Dear colleague,

A parabolic bow in one mirror of your Fabry–Perot filter widens the transmission line and lowers its peak, and both effects have closed forms. For a Lorentzian line of finesse $F$, a centre-to-edge bow $s$ and a uniformly lit circular aperture, I shall show that the finesse $F_{\rm tot}$ of the whole aperture and the factor $\eta$ that multiplies the peak transmission are

$$\frac{1}{F_{\rm tot}^2}=\frac{1}{F^2}+\left(\frac{2s}{\lambda}\right)^2,\qquad \eta=\frac{\arctan u}{u},\qquad u=\frac{2Fs}{\lambda}.$$

Under the five premises below these relations hold for every size of $u$, with no expansion. I then derive what takes their place for the periodic Airy line and for a scan of the wavelength, and I finish with numbers for a model of a silver-mirror filter.

## Premises and conventions

1. **Cavity.** Two identical mirrors face each other across a gap of refractive index 1. Monochromatic light of vacuum wavelength $\lambda$ arrives at normal incidence, and a forward wave varies as $e^{i(kz-\omega t)}$ with $k=2\pi/\lambda$. Each mirror transmits the power fraction $\tau$ and, seen from the gap, has the amplitude reflection coefficient $r=-\sqrt R\,e^{i\psi}$, with $0<R<1$ and $0<\tau\le 1-R$.

2. **Bow.** At the distance $\rho$ from the axis the gap is $d(\rho)=d_c+s\rho^2/a^2$, and it is positive over the whole lit disc $\rho\le a$. The bow $s$ is thus the change of the gap between the centre and the edge of the lit disc.

3. **Illumination and detection.** The irradiance is uniform over the disc. Each element of area transmits as a plane-parallel cavity with the local gap, without exchanging light with its neighbours, and the detector adds the powers from all elements.

4. **Line shape.** The line of the plane-parallel cavity is taken to be a single Lorentzian, with the peak height and the width that the next section derives.

5. **Scan.** You trace the line at fixed wavelength by translating one mirror, and the bow stays the same during the translation.

By the width of a line I mean its full width at half the peak height, with heights counted from zero transmission. By finesse I mean the spacing of neighbouring orders divided by that width.

## The flat cavity

One round trip in a gap $d$ multiplies the amplitude by

$$r^2e^{2ikd}=R\,e^{2\pi i q},\qquad q=\frac{2d}{\lambda}+\frac{\psi}{\pi},$$

which defines the order number $q$. The transmitted amplitude is the sum over all numbers of round trips, multiplied by a factor of modulus $\tau$ for the passage through the two mirrors. Since $R<1$, the geometric series converges, and the power transmission is

$$T=\frac{\tau^2}{|1-Re^{2\pi iq}|^2}=\frac{\tau^2}{(1-R)^2+4R\sin^2\pi q}.$$

Dividing numerator and denominator by $(1-R)^2$ gives the Airy line

$$T=\frac{T_0}{1+K\sin^2\pi q},\qquad T_0=\frac{\tau^2}{(1-R)^2},\qquad K=\frac{4R}{(1-R)^2}.\tag{1}$$

Its maxima lie at the integers $q=m$, so the orders are spaced by 1 in $q$, and the finesse is the reciprocal of the width in $q$. I take $K>1$, so that the transmission drops below half its peak between orders. The half-height points are at $q=m\pm1/(2F)$, where $K\sin^2\pi q=1$, and therefore

$$\sin\frac{\pi}{2F}=\frac{1}{\sqrt K}.\tag{2}$$

Let $x=q-m$ be the detuning from the chosen order, and let $y=2Fx$ be the same detuning in units of the half width. By (2),

$$K\sin^2\pi q=\frac{\sin^2(\pi y/2F)}{\sin^2(\pi/2F)},$$

which tends to $y^2$ as $F\to\infty$ at fixed $y$. Premise 4 adopts this limiting shape,

$$T=\frac{T_0}{1+y^2},\tag{3}$$

which has the same peak $T_0$ and the same width $1/F$ in $q$ as (1).

## The average over the aperture

By premise 3 the transmission of the bowed filter is the area average of the local transmission,

$$\bar T=\frac{1}{\pi a^2}\int_0^a T\big(d(\rho)\big)\,2\pi\rho\,d\rho .$$

Substitute $\xi=\rho^2/a^2-\tfrac12$. The weight $2\rho\,d\rho/a^2$ becomes $d\xi$, the range becomes $-\tfrac12\le\xi\le\tfrac12$, and the gap becomes linear in the new variable:

$$d=\bar d+s\,\xi,\qquad \bar d=d_c+\frac s2 .$$

Equal intervals of gap therefore occupy equal areas of the mirror, so the gaps are uniformly distributed over an interval of length $|s|$ about the mean gap $\bar d$. The radius $a$ has dropped out. Reversing the sign of $s$ at fixed $\bar d$ is undone by the substitution $\xi\to-\xi$, so a concave and a convex bow give the same line, and from here on I take $s>0$.

From now on $x$ and $y$ denote the detuning of the mean gap. The local detuning is then $x+w\xi$, or $y+2u\xi$ in units of the half width, with

$$w=\frac{2s}{\lambda},\qquad u=Fw=\frac{2Fs}{\lambda}.\tag{4}$$

By premise 5, both $w$ and $u$ are constant during the scan. Inserting (3) into the average and putting $v=y+2u\xi$ gives $\bar T=T_0\,G(y,u)$, where

$$G(y,u)=\int_{-1/2}^{1/2}\frac{d\xi}{1+(y+2u\xi)^2}=\frac{1}{2u}\int_{y-u}^{y+u}\frac{dv}{1+v^2}.\tag{5}$$

The last integral is elementary:

$$G(y,u)=\frac{\Theta}{2u},\qquad \Theta=\arctan(y+u)-\arctan(y-u).\tag{6}$$

## The peak

Each arctangent in (6) lies between $-\pi/2$ and $\pi/2$, and the first exceeds the second, so $0<\Theta<\pi$. The two arctangents are the arguments of the complex numbers $1+i(y+u)$ and $1+i(y-u)$. Their difference is therefore the argument of the first number times the conjugate of the second,

$$[1+i(y+u)]\,[1-i(y-u)]=1+y^2-u^2+2iu .$$

The ratio of the real to the imaginary part gives

$$\cot\Theta=\frac{1+y^2-u^2}{2u}.\tag{7}$$

The cotangent decreases strictly on $(0,\pi)$ and takes every real value there once. Equation (7) thus fixes $\Theta$ without any choice of branch, including the case $u>1$, in which its right side changes sign along the line.

The right side of (7) is even in $y$ and grows without bound as $|y|$ increases. Hence the line is symmetric, has a single maximum at $y=0$, and falls monotonically to zero on either side. You find the maximum when the mean gap is resonant, that is, when the gap at the centre is $s/2$ away from resonance. At that point (6) gives $\Theta=2\arctan u$, and so

$$\boxed{\;\eta=\frac{\bar T_{\max}}{T_0}=\frac{\arctan u}{u}\;}\tag{8}$$

Setting $y=0$ in (5) also gives $\eta=\int_0^1 dt/(1+u^2t^2)$, which shows that $\eta$ decreases strictly from 1 as $u$ grows.

## The width

Since $G$ is proportional to $\Theta$ at fixed $u$, the half-height points $y=\pm y_h$ are those at which $\Theta$ has half its peak value, $\Theta=\arctan u$. There $\cot\Theta=1/u$, and (7) becomes

$$\frac{1+y_h^2-u^2}{2u}=\frac1u .$$

Multiplying by $2u$ leaves $1+y_h^2-u^2=2$, so that

$$y_h=\sqrt{1+u^2}.\tag{9}$$

The full width in $y$ is $2y_h$, and the full width in order number is $2y_h/(2F)=y_h/F$. The bow leaves the spacing of the orders at 1, because raising the order number of the mean gap by 1 raises every local order number by 1. The finesse of the whole aperture is therefore $F_{\rm tot}=F/\sqrt{1+u^2}$. Squaring its reciprocal and using (4) gives

$$\boxed{\;\frac{1}{F_{\rm tot}^2}=\frac{1}{F^2}+\left(\frac{2s}{\lambda}\right)^2\;}\tag{10}$$

No term was dropped between (3) and (10), so (8) and (10) are exact under premises 1 to 5.

## Consequences for your filter

One order corresponds to a mirror travel of $\lambda/2$. Measured in travel, the flat cavity has the width $W_0=\lambda/(2F)$ and the bowed one has the width $W_{1/2}=\lambda/(2F_{\rm tot})$. Equation (10) then reads

$$W_{1/2}^2=W_0^2+s^2,\tag{11}$$

and $u=s/W_0$ is the bow in units of the unbroadened width. If you can accept a widening by a factor $b>1$, the bow has to satisfy

$$s\le W_0\sqrt{b^2-1}.\tag{12}$$

For small $u$, the expansions of (9) and (8) are $y_h=1+u^2/2+O(u^4)$ and $\eta=1-u^2/3+O(u^4)$, so a small bow acts in second order on both the width and the peak. For any $F$, equation (10) gives the ceiling $F_{\rm tot}<\lambda/(2s)$. If you raise $F$ at fixed bow, $F_{\rm tot}$ approaches this ceiling while $\eta$ tends to zero as $\pi/(2u)$.

The area under the line does not depend on the bow. Each shifted Lorentzian in (5) has the area $\pi$ in $y$, and the positive integrand allows the two integrations to be exchanged, so $\int G\,dy=\pi$ for every $u$. The product $\eta\,y_h$ of relative height and relative width nevertheless goes from 1 at $u=0$ to $\pi/2$ as $u\to\infty$. A Lorentzian of fixed area would keep this product constant, so the bow changes the shape of the line as well as its scale.

The relative transmission $\bar T/T_0$ from (6) is plotted below against the detuning $y$, on one side of the symmetric line, for flat mirrors ($u=0$) and for bows with $u=1$, 2 and 4. You can see the peak fall and the line widen as $u$ grows. The curve marked Lorentzian has the same peak and width as the line for $u=4$ and crosses it at half height, but the bowed line has a flatter top, a steeper flank and a lower wing.

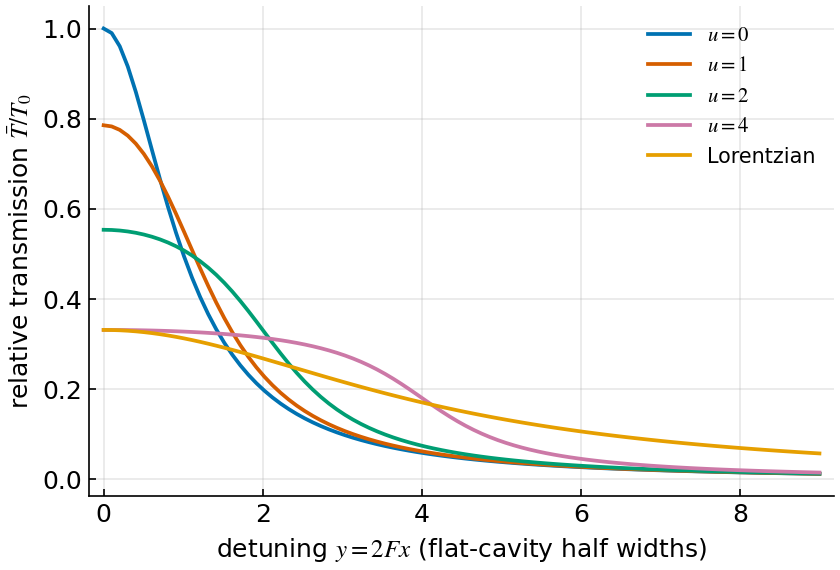

If you change the lit radius on a given parabolic mirror, $s$ varies as $a^2$. You can then write $u=a^2/a_1^2$, where $a_1$ is the radius at which $u=1$. At fixed irradiance $E$ the power transmitted at the peak is

$$P=E\,\pi a^2\,T_0\,\eta=E\,\pi a_1^2\,T_0\arctan u .\tag{13}$$

As the aperture is opened, this power approaches a finite limit, and it has half of that limit at $a=a_1$.

## Separating the bow from the mirror finesse

A second width, read from the same scan, lets you determine $F$ and $s$ separately. At one quarter of the peak height, $\Theta=\tfrac12\arctan u$. The half-angle formula $\cot(\theta/2)=(1+\cos\theta)/\sin\theta$, applied to $\theta=\arctan u$, gives

$$\cot\Theta=\frac{1+\sqrt{1+u^2}}{u}=\frac{1+y_h}{u}.$$

By (7) the quarter-height points $\pm y_q$ obey $1+y_q^2-u^2=2+2y_h$, and with (9) this is $y_q^2=y_h^2+2y_h$. The full width at quarter height, in mirror travel, is $W_{1/4}=W_0\,y_q$, and $W_{1/2}=W_0\,y_h$. Multiplying by $W_0^2$ therefore gives

$$W_{1/4}^2=W_{1/2}^2+2W_0W_{1/2}.\tag{14}$$

Solving (14) for $W_0$ and (11) for $s$ yields

$$W_0=\frac{W_{1/4}^2-W_{1/2}^2}{2W_{1/2}},\qquad s=\sqrt{W_{1/2}^2-W_0^2},\tag{15}$$

and then $F=\lambda/(2W_0)$. Both widths refer to fractions of the observed peak, so you need no calibration of the absolute transmission to use (15).

## The Airy line in place of the Lorentzian

I now drop premise 4, keep the other four, and average (1) itself. Define

$$\beta=\frac{\pi w}{2}=\frac{\pi s}{\lambda},\qquad \gamma=\sqrt{1+K}=\frac{1+R}{1-R},$$

and suppose $s<\lambda/2$, so that $0<\beta<\pi/2$. With the integration variable $v=\pi(x+w\xi)$, the average becomes

$$\frac{\bar T}{T_0}=\frac{1}{2\beta}\int_{\pi x-\beta}^{\pi x+\beta}\frac{dv}{1+K\sin^2v}.$$

Let $\Phi(v)$ be the continuous argument of $\cos v+i\gamma\sin v$, with $\Phi(0)=0$. Its derivative is $\gamma/(\cos^2v+\gamma^2\sin^2v)=\gamma/(1+K\sin^2v)$, which is $\gamma$ times the integrand. Hence

$$\frac{\bar T}{T_0}=\frac{\Theta_A}{2\beta\gamma},\qquad \Theta_A=\Phi(\pi x+\beta)-\Phi(\pi x-\beta).\tag{16}$$

The function $\Phi$ increases strictly and gains $\pi$ over any interval of length $\pi$. Since $2\beta<\pi$, it follows that $0<\Theta_A<\pi$.

As before, $\Theta_A$ is the argument of one complex number times the conjugate of the other. With $v_\pm=\pi x\pm\beta$, that product has the imaginary part $\gamma\sin2\beta$ and the real part $\cos v_+\cos v_-+\gamma^2\sin v_+\sin v_-$. The identities $\cos v_+\cos v_-=\cos^2\beta-\sin^2\pi x$ and $\sin v_+\sin v_-=\sin^2\pi x-\sin^2\beta$ then give

$$\cot\Theta_A=\frac{\cos^2\beta-\gamma^2\sin^2\beta+K\sin^2\pi x}{\gamma\sin2\beta}.\tag{17}$$

The right side is smallest at $x=0$, so the peak lies there, with $\Theta_A=2\arctan(\gamma\tan\beta)$. The peak factor of the Airy line is thus

$$\eta_A=\frac{\arctan(\gamma\tan\beta)}{\gamma\beta}.\tag{18}$$

At half height $\cot\Theta_A=1/(\gamma\tan\beta)$, so the numerator in (17) must equal $\sin2\beta/\tan\beta=2\cos^2\beta$. This requires $K\sin^2\pi x=\cos^2\beta+\gamma^2\sin^2\beta=1+K\sin^2\beta$. Write the half-height points as $x=\pm1/(2F_A)$, divide by $K$ and use (2):

$$\sin^2\frac{\pi}{2F_A}=\sin^2\frac{\pi}{2F}+\sin^2\frac{\pi s}{\lambda}.\tag{19}$$

The finesse $F_A$ of the bowed Airy line is defined by (19) when the right side is less than 1, which is the condition for the transmission to drop below half its peak between orders.

To compare (19) with (10), put $\alpha=\pi/(2F)$ and $\zeta=\pi/(2F_A)$, and treat $\alpha$ and $\beta$ as small quantities of the same order. The series $\sin^2z=z^2-z^4/3+O(z^6)$ gives $\zeta^2=\alpha^2+\beta^2+(\zeta^4-\alpha^4-\beta^4)/3$ through fourth order. To that order you may replace $\zeta^4$ by $(\alpha^2+\beta^2)^2$, which leaves $\zeta^2=\alpha^2+\beta^2+\tfrac23\alpha^2\beta^2$. Up to terms of sixth order, therefore,

$$\frac{1}{F_A^2}=\frac{1}{F^2}+w^2+\frac{\pi^2}{6}\,\frac{w^2}{F^2}.\tag{20}$$

The last term is the leading correction to (10) from the periodic line shape. As $\alpha\to0$ at fixed $u=\beta/\alpha$, equation (2) gives $\gamma\alpha\to1$, so $\gamma\beta$ and $\gamma\tan\beta$ both tend to $u$, and (18) goes over into (8).

## Scanning the wavelength

I now restore premise 4 and replace premise 5: the mirrors stay fixed, you scan the wavelength, and $R$, $\tau$ and $\psi$ are taken to be constant across the line. Let $\lambda_0$ be the wavelength at which the mean gap is resonant in order $m$, and define

$$p=\frac{2\bar d}{\lambda_0}=m-\frac{\psi}{\pi},\qquad \varepsilon=\frac{1}{2Fp}.$$

The detuning is $x=p(\lambda_0/\lambda-1)$, so $\lambda=\lambda_0/(1+\varepsilon y)$. By (4) the bow parameter now varies along the line as $u=u_0(1+\varepsilon y)$, where $u_0=2Fs/\lambda_0$. Equation (6) holds at each wavelength, and the spectrum is $T_0\,G\big(y,u_0(1+\varepsilon y)\big)$.

Differentiating (7) at fixed $u$ gives $\partial\Theta/\partial y=-(y/u)\sin^2\Theta$. At $\varepsilon=0$ the maximum therefore has nonzero curvature and the flanks have nonzero slope. By the implicit function theorem, the peak height and the half-height points $y_+$ and $y_-$ are smooth functions of $\varepsilon$ near zero.

Because $G$ is even in its first argument, reversing the signs of both $y$ and $\varepsilon$ leaves the spectrum unchanged. The peak height and the difference $y_+-y_-$ are thus even in $\varepsilon$, while the sum $y_++y_-$ is odd. It follows that (8) and (9), evaluated at $u_0$, have no correction of first order in $\varepsilon$. The width in wavelength is

$$\Delta\lambda=\frac{\lambda_0\,\varepsilon\,(y_+-y_-)}{(1+\varepsilon y_+)(1+\varepsilon y_-)}=\frac{\lambda_0}{p\,F_{\rm tot}}\,\big[1+O(\varepsilon^2)\big],\tag{21}$$

where $F_{\rm tot}$ is given by (10) at $\lambda_0$.

## A silver-mirror filter in the visible

Take a filter for 550 nm with a bow of 10 nm. I represent its silver mirrors by a model with the assumed values $R=$ 0.90, $\tau=$ 0.06 and $\psi=$ 0.6 rad, all independent of wavelength, and I assume operation in order $m=$ 2. The numbers that follow belong to this model.

The mean gap is $\bar d=$ 497.5 nm, and $p=$ 1.809. Equations (1) and (2) give $K=$ 360 and $F=$ 29.79. The bow spreads the order number over $w=$ 0.0364, so $u=$ 1.083, and the bow term in (10) is larger than the mirror term. By (9) the line widens by the factor 1.47, and by (8) its peak is multiplied by $\eta=$ 0.7619.

| Quantity | Flat mirrors | With the bow |
|---|---|---|
| Finesse | 29.8 | 20.2 |
| Peak transmission | 0.360 | 0.274 |
| Width in mirror travel (nm) | 9.23 | 13.6 |
| Width in wavelength, leading term of (21) (nm) | 10.2 | 15.0 |

In a scan of the gap you would find, by (14), a width of 20.9 nm at quarter height. Inserted in (15) together with the width at half height, it returns the bow of 10 nm and the flat-mirror width of 9.23 nm.

For the Airy line, (19) gives $F_A=$ 20.196, against $F_{\rm tot}=$ 20.207 from (10), and (18) gives $\eta_A=$ 0.7618. For a scan of the wavelength the expansion parameter is $\varepsilon=$ 0.00928. Evaluating (16) and (17) with the values of $x$ and $\beta$ at each wavelength, and locating the peak and the half-height points numerically, gives a spectral width of 15.055 nm. The leading term of (21) gives 15.046 nm, which differs from this numerical width by 0.061 percent.

With this bow, no choice of reflectance lifts the finesse (10) above $\lambda/(2s)=$ 27.5. To keep the widening within a factor of 1.1 with these mirrors, (12) requires a bow of at most 4.23 nm. You can reach that value on the same bowed mirror by stopping the aperture down to 0.65 of its radius, and by (13) you then keep the fraction 0.52 of the peak transmitted power.